# Thiele equation and gyration of a vortex free layer

## Premises and conventions

I consider a CoFeB free layer of a tunnel junction as a model disc of radius $R$ and thickness $L$, centred on the $z$ axis. The magnetisation is $M_s\mathbf m$ with $|\mathbf m|=1$ and does not vary along $z$. There is no current, no applied field, no stray field from the other layers and no anisotropy.

With $\gamma=g\mu_B/\hbar>0$ and damping constant $\alpha$, I write the Landau–Lifshitz–Gilbert (LLG) equation as

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}.\qquad(1)$$

The effective field $\mathbf B$ is defined by the energy change under any variation with $\delta\mathbf m\perp\mathbf m$:

$$\delta E=-M_s\int\mathbf B\cdot\delta\mathbf m\,dV.\qquad(2)$$

Surface terms of the variation count as part of $\mathbf B$.

The core position $\mathbf X(t)=(X,Y)$ is the one dynamical variable I keep, so $\mathbf m=\mathbf m(\mathbf r;\mathbf X(t))$. Below, $\mathbf m_i$ means $\partial\mathbf m/\partial X_i$, repeated indices are summed over $x,y$, and $\mathbf V=\dot{\mathbf X}$. I require the cross product of $\mathbf m$ with (1) to hold in its projection on the two directions $\mathbf m_i$, integrated over the disc.

## Projecting the LLG equation

First I take $\mathbf m\times$ (1). Since $\mathbf m\cdot\dot{\mathbf m}=0$, I have $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$, and

$$\gamma\left[\mathbf B-\mathbf m(\mathbf m\cdot\mathbf B)\right]=\mathbf m\times\dot{\mathbf m}+\alpha\dot{\mathbf m}.\qquad(3)$$

The force on the coordinate follows from (2) with $\delta\mathbf m=\mathbf m_i\,\delta X_i$:

$$F_i=-\frac{\partial E}{\partial X_i}=M_s\int\mathbf B\cdot\mathbf m_i\,dV.$$

Because $|\mathbf m|=1$, $\mathbf m\cdot\mathbf m_i=0$, so the component of $\mathbf B$ along $\mathbf m$ drops out. I dot (3) with $M_s\mathbf m_i/\gamma$, integrate, and insert $\dot{\mathbf m}=V_j\mathbf m_j$:

$$F_i=\frac{M_s}{\gamma}\int\left[\mathbf m_i\cdot(\mathbf m\times\mathbf m_j)+\alpha\,\mathbf m_i\cdot\mathbf m_j\right]dV\;V_j.$$

The triple product equals $-\mathbf m\cdot(\mathbf m_i\times\mathbf m_j)$, which is antisymmetric in $i,j$. In two dimensions it therefore has one independent component. I define

$$\Omega=\int\mathbf m\cdot(\mathbf m_x\times\mathbf m_y)\,d^2r,\qquad D_{ij}=\frac{M_sL}{\gamma}\int\mathbf m_i\cdot\mathbf m_j\,d^2r.$$

The two components of the projected equation are then

$$F_x+\frac{M_sL}{\gamma}\Omega V_y-\alpha D_{xj}V_j=0,\qquad F_y-\frac{M_sL}{\gamma}\Omega V_x-\alpha D_{yj}V_j=0.$$

Since $\hat{\mathbf z}\times\mathbf V=(-V_y,V_x)$, they combine into the Thiele equation

$$\boxed{\mathbf G\times\mathbf V-\alpha D\mathbf V+\mathbf F=0,\qquad\mathbf G=G\hat{\mathbf z},\quad G=-\frac{M_sL}{\gamma}\Omega.}\qquad(4)$$

For a rigid translation $\mathbf m=\mathbf m_0(\mathbf r-\mathbf X)$ I have $\mathbf m_i=-\partial_i\mathbf m$. The two minus signs cancel in $\Omega$, leaving $\Omega=\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,d^2r$. The integrand times $dx\,dy$ is the signed solid angle that $\mathbf m$ sweeps on the unit sphere, so $|G|$ is $M_sL/\gamma$ times the net solid angle covered.

Dotting (4) with $\mathbf V$ removes the gyroscopic term. Hence $\dot E=-\mathbf F\cdot\mathbf V=-\alpha V_iD_{ij}V_j\le0$, which confirms the sign of the damping term.

## A vortex without charge on the rim

A rigidly shifted vortex would put magnetic charge on the side wall. I use a texture that avoids this. Let $\zeta=(x+iy)/R$ and $a=(X+iY)/R$, with circulation $C=\pm1$ and core polarity $p=\pm1$. I write

$$\mathbf m=(\sin\theta\cos\Phi,\ \sin\theta\sin\Phi,\ \cos\theta),$$

$$e^{i\Phi}=iC\,\frac{(\zeta-a)(1-\bar a\zeta)}{|(\zeta-a)(1-\bar a\zeta)|}.\qquad(5)$$

On the rim $\zeta\bar\zeta=1$, and therefore

$$(\zeta-a)(1-\bar a\zeta)=\zeta(1-a\bar\zeta)(1-\bar a\zeta)=\zeta\,|1-\bar a\zeta|^2.$$

So $e^{i\Phi}=iC\zeta$ there: the magnetisation is tangential and the side wall carries no charge for any $|a|<1$, as long as the core does not touch the rim.

For the core I assume the profile

$$\cos\theta=p\,\frac{b^2-\rho'^2}{b^2+\rho'^2}\quad(\rho'\le b),\qquad\cos\theta=0\quad(\rho'>b),\qquad(6)$$

where $\rho'=|\mathbf r-\mathbf X|$ and $0\le\theta\le\pi$. The core moves rigidly.

## Gyrovector

For small oscillations I need $G$ at $\mathbf X=0$. Let $(\rho,\varphi)$ be polar coordinates about the disc centre. The phase in (5) is $\Phi=C\pi/2+\arg(\zeta-a)+\arg(1-\bar a\zeta)$. Differentiating at $\mathbf X=0$ gives

$$\Phi_X=\left(\frac1\rho-\frac{\rho}{R^2}\right)\sin\varphi,\qquad\Phi_Y=-\left(\frac1\rho-\frac{\rho}{R^2}\right)\cos\varphi,$$

$$\theta_X=-\theta'\cos\varphi,\qquad\theta_Y=-\theta'\sin\varphi,$$

with $\theta'=d\theta/d\rho$. In spherical angles $\mathbf m\cdot(\mathbf m_x\times\mathbf m_y)=\sin\theta\,(\theta_X\Phi_Y-\theta_Y\Phi_X)$. The squares of sine and cosine add to one, so

$$\mathbf m\cdot(\mathbf m_x\times\mathbf m_y)=\sin\theta\,\theta'\left(\frac1\rho-\frac{\rho}{R^2}\right).$$

Outside the core $\theta'=0$ and the density vanishes. Inside, $\sin\theta\,\theta'=-d\cos\theta/d\rho$, and with (6)

$$\Omega=2\pi\int_0^b\left(-\frac{d\cos\theta}{d\rho}\right)\left(1-\frac{\rho^2}{R^2}\right)d\rho=2\pi p\left[1-(2\ln2-1)\frac{b^2}{R^2}\right].$$

The first term is $2\pi[\cos\theta(0)-\cos\theta(b)]=2\pi p$: the core covers one hemisphere. From here on I keep the leading order in $b/R$:

$$G=-\frac{2\pi pM_sL}{\gamma},\qquad|G|=\frac{2\pi M_sL}{\gamma}.\qquad(7)$$

The circulation $C$ has dropped out.

## Magnetic charge of the displaced vortex

I now need $E(\mathbf X)$ to second order. As a premise I keep the magnetostatic energy and leave out the dependence of the exchange energy on $\mathbf X$.

Take $\mathbf X$ along $x$, and use polar coordinates $(\rho',\varphi')$ about the displaced core. By (5) the in-plane direction is the azimuthal vector $C\hat{\boldsymbol\varphi}'$ turned by the angle $\delta=\arg(1-\bar a\zeta)$. To first order in $X$,

$$\delta=-\frac{X\rho'\sin\varphi'}{R^2}.$$

With $S=\sin\theta$ the components are

$$m_{\rho'}=-CS\sin\delta=\frac{CSX\rho'\sin\varphi'}{R^2}+O(X^2),\qquad m_{\varphi'}=CS\cos\delta=CS+O(X^2).$$

The azimuthal part contributes no divergence at first order. The radial part gives the volume charge density

$$\lambda=-M_s\nabla\cdot\mathbf m=-\frac{CM_sX\sin\varphi'}{R^2}\left(2S+\rho'\frac{dS}{d\rho'}\right).$$

Under (6) the bracket is bounded, and it differs from 2 in the core alone. That region has area $\pi b^2$, so at leading order in $b/R$ I may use

$$\lambda=-\frac{2CM_sX}{R^2}\sin\varphi\qquad(8)$$

over the whole disc. Replacing $\varphi'$ by $\varphi$ changes $\lambda$ at order $X^2$.

The core also puts charges on the two faces. They are odd under $z\to-z$, while $\lambda$ is even, so their interaction energy with $\lambda$ is zero. Their self-energy does not depend on $\mathbf X$, because the core moves rigidly. The centred vortex has no volume charge. The quadratic energy is therefore the self-energy of (8).

## Stiffness

The magnetostatic self-energy is

$$E=\frac{\mu_0}{8\pi}\iint\frac{\lambda(\mathbf r)\lambda(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dV\,dV'.$$

At leading order in $L/R$ the distance becomes the in-plane distance, and each thickness integral gives $L$:

$$E=\frac{\mu_0L^2M_s^2X^2}{2\pi R^4}\,J,\qquad J=\iint\frac{\sin\varphi\sin\varphi'}{|\mathbf r-\mathbf r'|}\,d^2r\,d^2r'.\qquad(9)$$

Here the primed coordinates belong to the second integration point, measured from the disc centre. I set $\psi=\varphi-\varphi'$. Averaging over the common angle turns $\sin\varphi\sin\varphi'$ into $\frac12\cos\psi$, so the angular double integral is $\pi$ times

$$A=\int_0^{2\pi}\frac{\cos\psi\,d\psi}{\sqrt{\rho^2+\rho'^2-2\rho\rho'\cos\psi}}.$$

Let $\rho_<$ and $\rho_>$ be the smaller and larger radius, $t=\rho_</\rho_>$, and $c_n=\binom{2n}{n}/4^n$. Expanding both factors of $|1-te^{i\psi}|^{-1}=(1-te^{i\psi})^{-1/2}(1-te^{-i\psi})^{-1/2}$ and keeping the terms in $e^{\pm i\psi}$ gives

$$A=\frac{2\pi}{\rho_>}\sum_{n\ge1}c_nc_{n-1}t^{2n-1}.$$

The complete elliptic integrals of modulus $t$ have the series

$$K(t)=\frac\pi2\sum_{n\ge0}c_n^2t^{2n},\qquad\mathcal E(t)=\frac\pi2\sum_{n\ge0}\frac{c_n^2t^{2n}}{1-2n}.$$

With $c_n=c_{n-1}(2n-1)/(2n)$, their difference is $K-\mathcal E=\frac\pi2\sum_{n\ge1}c_nc_{n-1}t^{2n}$. Hence

$$A=\frac{4}{\rho_<}\left[K(t)-\mathcal E(t)\right].$$

The regions $\rho'<\rho$ and $\rho'>\rho$ contribute equally to $J$. With $\rho'=t\rho$ in the first,

$$J=2\pi\int_0^R\rho\,d\rho\int_0^\rho4\,[K-\mathcal E]\,d\rho'=\frac{8\pi R^3}{3}\int_0^1[K(t)-\mathcal E(t)]\,dt.$$

For the last integral I insert the definitions of $K$ and $\mathcal E$ and integrate over $t$ first:

$$\int_0^1\frac{dt}{\sqrt{1-t^2\sin^2\chi}}=\frac{\chi}{\sin\chi},\qquad\int_0^1\sqrt{1-t^2\sin^2\chi}\,dt=\frac12\left(\cos\chi+\frac{\chi}{\sin\chi}\right).$$

Subtracting and integrating over $\chi$ from 0 to $\pi/2$ leaves $\frac12\int_0^{\pi/2}(\chi/\sin\chi)\,d\chi-\frac12$. The substitution $u=\tan(\chi/2)$ gives $d\chi/\sin\chi=du/u$, so

$$\int_0^1(K-\mathcal E)\,dt=G_C-\frac12,\qquad G_C=\int_0^1\frac{\arctan u}{u}\,du=\sum_{n\ge0}\frac{(-1)^n}{(2n+1)^2}.$$

$G_C$ is Catalan's constant, 0.91597. Then $J=\frac{4\pi}{3}(2G_C-1)R^3$. Setting $E=\frac12kX^2$ in (9),

$$k=\frac43(2G_C-1)\,\frac{\mu_0M_s^2L^2}{R}.\qquad(10)$$

By the rotational symmetry of the disc the same $k$ holds for every direction of $\mathbf X$, so $\mathbf F=-k\mathbf X$. It depends on neither $C$ nor $p$.

## Gyrotropic frequency and sense

Without damping, (4) reads $G\,\hat{\mathbf z}\times\mathbf V=k\mathbf X$. Applying $\hat{\mathbf z}\times$ once more gives $\mathbf V=-(k/G)\,\hat{\mathbf z}\times\mathbf X$. With (7) this becomes

$$\mathbf V=p\,\omega_0\,\hat{\mathbf z}\times\mathbf X,\qquad\omega_0=\frac{k}{|G|}.$$

The core runs on a circle, counterclockwise for $p=+1$ and clockwise for $p=-1$ when viewed from $+z$. The circulation does not enter, so the polarity alone fixes the sense. Inserting (7) and (10),

$$\boxed{\omega_0=\frac{2(2G_C-1)}{3\pi}\,\gamma\mu_0M_s\frac LR\simeq\frac{5}{9\pi}\,\gamma\mu_0M_s\frac LR.}\qquad(11)$$

The second form replaces $\frac23(2G_C-1)$ by the fraction $5/9$, which raises the frequency by 0.17 percent.

## Damping of the orbit

From the derivatives at $\mathbf X=0$,

$$\mathbf m_x\cdot\mathbf m_x=\theta'^2\cos^2\varphi+\sin^2\theta\left(\frac1\rho-\frac\rho{R^2}\right)^2\sin^2\varphi.$$

For $\mathbf m_y\cdot\mathbf m_y$ sine and cosine change places, and the mixed product averages to zero over $\varphi$. So $D_{ij}=D\delta_{ij}$ with

$$D=\frac{\pi M_sL}{\gamma}\int_0^R\left[\theta'^2+\sin^2\theta\left(\frac1\rho-\frac{\rho}{R^2}\right)^2\right]\rho\,d\rho.$$

In the core (6) gives $\theta'^2=\sin^2\theta/\rho^2=4b^2/(\rho^2+b^2)^2$. At leading order in $b/R$ this region contributes 2 to the integral. Outside, $\theta'=0$ and $\sin\theta=1$, and the contribution is $\ln(R/b)-3/4$. Therefore

$$D=\frac{\pi M_sL}{\gamma}\left[\ln\frac Rb+\frac54\right],\qquad d\equiv\frac{D}{|G|}=\frac12\left[\ln\frac Rb+\frac54\right].$$

With $Z=X+iY$, the operation $\hat{\mathbf z}\times$ is multiplication by $i$, and (4) becomes $(iG-\alpha D)\dot Z=kZ$. Its solution is $Z=Z_0e^{(i\omega-\Gamma)t}$ with

$$\omega=\frac{p\,\omega_0}{1+\alpha^2d^2},\qquad\Gamma=\frac{\alpha d\,\omega_0}{1+\alpha^2d^2}.\qquad(12)$$

## Numerical illustration: a CoFeB vortex free layer

I take a free layer with $R=$ 250 nm and $L=$ 10 nm, so $L/R=$ 0.040. The model parameters are assumed: $M_s=$ 1.2 × 10⁶ A/m, $g=$ 2, $\alpha=$ 0.01 and a core radius $b=$ 15 nm. The core points up, $p=+1$.

- Gyrovector, from (7): $|G|=$ 4.29 × 10⁻¹³ kg/s, with $\mathbf G$ along $-z$.
- Stiffness, from (10): $k=$ 8.03 × 10⁻⁴ N/m.
- Undamped angular frequency, from (11): $\omega_0=$ 1.87 rad/ns.
- Damping ratio: $d=$ 2.03, so $\alpha d=$ 0.0203.
- Gyration frequency, from (12): $\omega/2\pi=$ 298 MHz.
- Decay time of the orbit radius: $1/\Gamma=$ 26.3 ns.

In this model the core circles counterclockwise, seen from $+z$, at 298 MHz. Reversing the core reverses the motion at the same frequency; reversing the circulation leaves both frequency and sense unchanged.

At equal radius the core gyrates faster in a thicker free layer, and at each thickness it slows down as the disc widens. The plot shows $\omega/2\pi$ from (12) against $R$ for $L=$ 5, 10 and 15 nm, with $p=+1$ and with $M_s=$ 1.2 × 10⁶ A/m, $g=$ 2, $\alpha=$ 0.01 and $b=$ 15 nm held fixed.

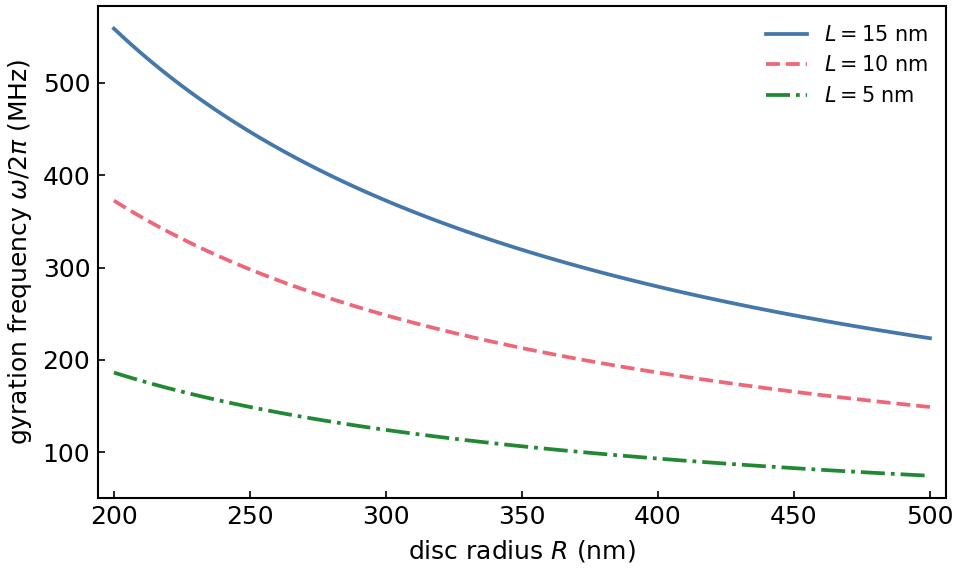

